# Two trapped electrons, with and without repulsion

A particle in the ground state of a harmonic trap has a Gaussian momentum distribution. So do two particles that ignore each other, including in their relative momentum $\mathbf p=(\mathbf p_1-\mathbf p_2)/2$. Now let them be electrons that repel, in a trap of spring constant $k=1/4$ (atomic units), where the ground state is known exactly. Does the repulsion merely act like a weaker spring, or does it change the kind of distribution?

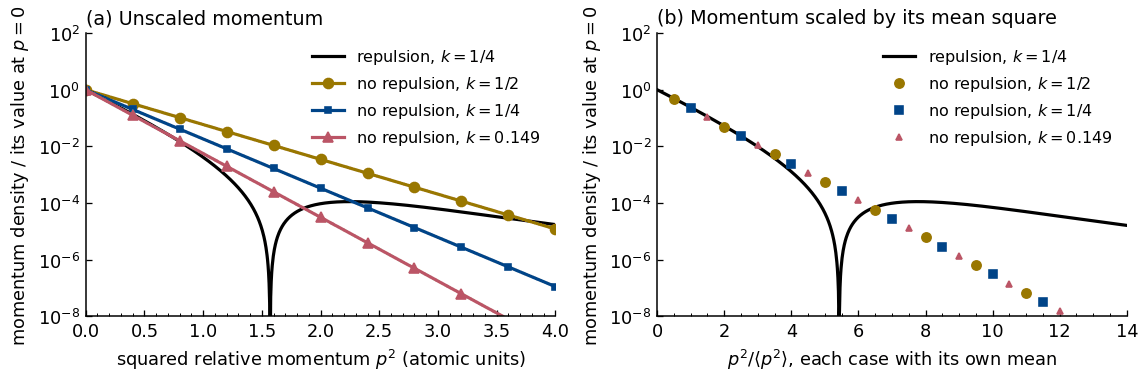

**What carries over.** On these axes a Gaussian is a straight line, and a weaker spring makes it steeper. The salmon line has its $k$ chosen to give the same $\langle p^2\rangle$ as the repelling pair. Follow it and the black curve from the left in (a): up to the place where they visibly separate, the weaker spring is a good approximation. At $p^2=0.4$, for example, the two are only about 8% apart. Precise data could detect that, but further right there is a difference that even a rough count can show.

**What changes.** The black curve plunges to zero and comes back, because the momentum amplitude changes sign. At $p=0$ the amplitude is positive, since the wave function is positive everywhere. At large $p$ it is governed by the point where the electrons meet. There the repulsion gives the wave function a kink, $1+r/2$ at small separation $r$, and the kink contributes an amplitude proportional to $-1/p^4$. Between the two signs there must be a zero.

**A test.** Record both momenta of many pairs, as they are inside the trap. (After a release, the electrons would go on pushing each other apart.) Sort the pairs by $p^2$ and use two bins, each 0.2 wide:

1. one centred on the black curve's zero;
2. one centred on the top of the hump to its right.

Divide each count by $p$, because equal steps in $p^2$ enclose a volume of momentum space proportional to $p$. This gives the relative densities.

The second bin alone would not do. See which straight line crosses the black curve near the top of the hump: a pair without repulsion could give the same density there. The comparison of the two bins decides. For a weaker spring, or any other spring, the density must fall from bin 1 to bin 2. With repulsion it rises. Panel (b) shows why adjusting $k$ cannot help: once scaled, all the traps without repulsion share one falling line.

**How many pairs?** The salmon Gaussian gives a density at $p=0$ of $(2/\pi\sqrt k)^{3/2}\approx2.1$, close enough for the repelling pair too. With a hump height of about $10^{-4}$ and $p\approx1.5$, the fraction of pairs in bin 2 is

$$2.1\times10^{-4}\times2\pi p\times0.2\approx4\times10^{-4}.$$

A hundred thousand pairs would put about 40 in bin 2 and only a few in bin 1, enough to see the rise.